Appendix. Natural orbitals of a two-electron ion from two basis functions

General statement. Let Ψ(r₁,r₂) be a real, normalised spatial function, and write fg for f(r₁)g(r₂). Natural orbitals and occupations nₖ are the eigenfunctions and eigenvalues of the spin-summed density matrix

γ(r,r′) = 2∫Ψ(r,r″)Ψ(r′,r″) d³r″.

A singlet Ψ is a symmetric kernel, so the spectral theorem gives real orthonormal φₖ with

Ψ = Σ cₖφₖφₖ,  Σcₖ² = 1,  nₖ = 2cₖ².  (1)

A triplet Ψ is antisymmetric and splits into 2×2 blocks, Ψ = Σ dₖ(vₖwₖ − wₖvₖ)/√2, whose orthonormal partners vₖ and wₖ each have occupation dₖ² ≤ 1. The orbital entropy s = −Σ(nₖ/2) ln(nₖ/2) is therefore at least ln 2 for a triplet.

Model. In atomic units, take nonrelativistic electrons and a fixed nucleus of charge Z:

H = −(∇₁² + ∇₂²)/2 − Z/r₁ − Z/r₂ + 1/r₁₂.

Assume a basis of two normalised 1s exponentials a and b, with exponents ζ(1 ± √y), 0 < y < 1, and overlap S = (1 − y)^(3/2). The combinations φ± = (a ± b)/√[2(1 ± S)] are orthonormal. Substitution in the singlet trial function gives

(ab + ba)/√[2(1 + S²)] = c₊φ₊φ₊ + c₋φ₋φ₋,

c± = ±(1 ± S)/√[2(1 + S²)],  n± = 1 ± 2S/(1 + S²).  (2)

This is (1) with two terms. The triplet is

(ab − ba)/√[2(1 − S²)] = (φ₋φ₊ − φ₊φ₋)/√2,

a single block with occupations 1, 1 and s = ln 2 for every y.

The Coulomb and exchange integrals are ζ(1 − y)(5 − y)/8 and 5ζS²/8. Adding the kinetic energy Aζ² and the nuclear attraction −2Zζ gives the singlet energy E = Aζ² − (2Z − B)ζ, where

A = [1 + y + (1 − y)S²]/(1 + S²),

B = [(1 − y)(5 − y) + 5S²]/[8(1 + S²)].

It is least at ζ = (Z − B/2)/A, where E = −(Z − B/2)²/A. Numerical minimisation over y yields these model values:

Z | y | E (hartree) | n₋ | s
3 | 0.0512 | -7.2487 | 0.00310 | 0.0116
6 | 0.0230 | -32.3723 | 6.06 × 10⁻⁴ | 0.00276
20 | 0.00643 | -387.6214 | 4.68 × 10⁻⁵ | 2.73 × 10⁻⁴
80 | 0.00157 | -6350.1212 | 2.79 × 10⁻⁶ | 2.02 × 10⁻⁵

For Li⁺ (Z = 3) the exponents are 3.295 and 2.079, with c₊ = 0.99922 and c₋ = -0.03936.

Large Z. Since A > 1 for y > 0, the leading term −Z²/A drives y to zero. With A = 1 + 3y²/2 + O(y³) and B = 5/8 − 3y/8 + O(y²), the leading y-dependent part of E is 3Z²y²/2 − 3Zy/8. Hence, in this model,

y ≈ 1/(8Z),  c₋ ≈ −3/(32Z),  n₋ ≈ 9/(512Z²).

Compared with its large-Z form, the occupation n₋ from Eq. (2), with ζ and y optimised at each Z, is larger throughout the plotted range. The ratio of the two is 1.59 for Li⁺ but only 1.02 at Z = 80. On logarithmic axes the model curve thus approaches a straight line of slope −2 as the singlet tends to the single configuration φ₊φ₊.

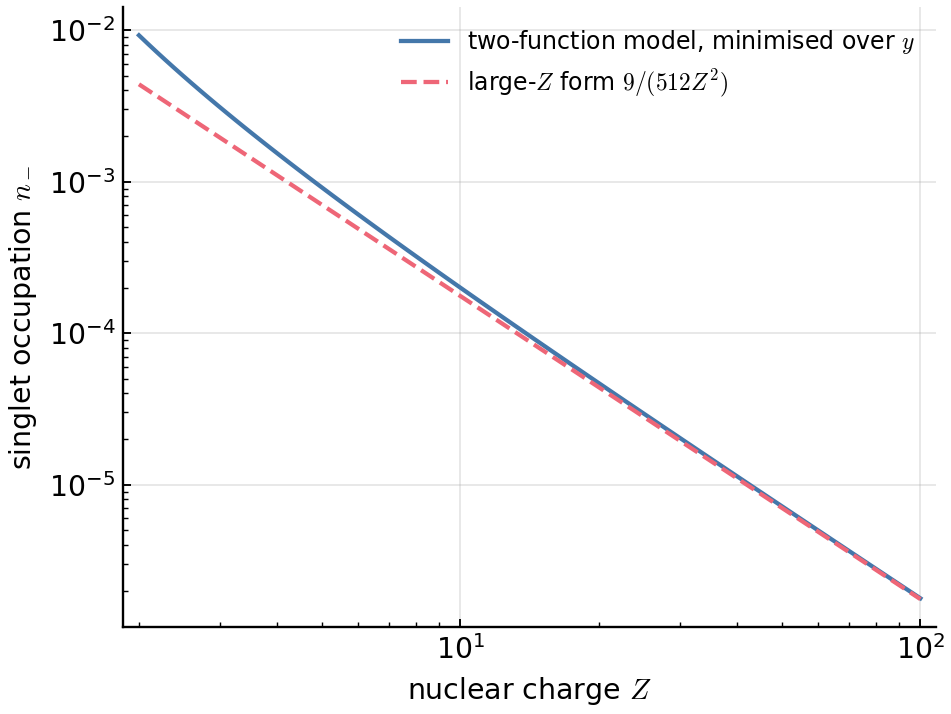

Hubbard dimer. Take orthonormal sites L and R, hopping −t with t > 0, and on-site repulsion U ≥ 0. Now let φ± = (L ± R)/√2. In the basis φ₊φ₊, φ₋φ₋ the Hamiltonian has diagonal elements U/2 ∓ 2t and off-diagonal element U/2. Its lower eigenvalue, [U − √(U² + 16t²)]/2, lies below the energies U and 0 of the remaining singlet and the triplet. The ground state has

c±² = [1 ± 4t/√(U² + 16t²)]/2,  (3)

with opposite signs of c₊ and c₋ for U > 0. As U/t goes from 0 to ∞, c₋² increases from 0 to 1/2, so s rises from 0 to ln 2.

Equations (2) and (3) coincide when U/t = 2(1 − S²)/S. The model Li⁺ thus has the occupations of a dimer with U/t = 0.316, and s = 0.0167 ln 2. Along the series U/t ≈ 3/(4Z), so the singlet entropy tends to zero while the triplet entropy stays at ln 2.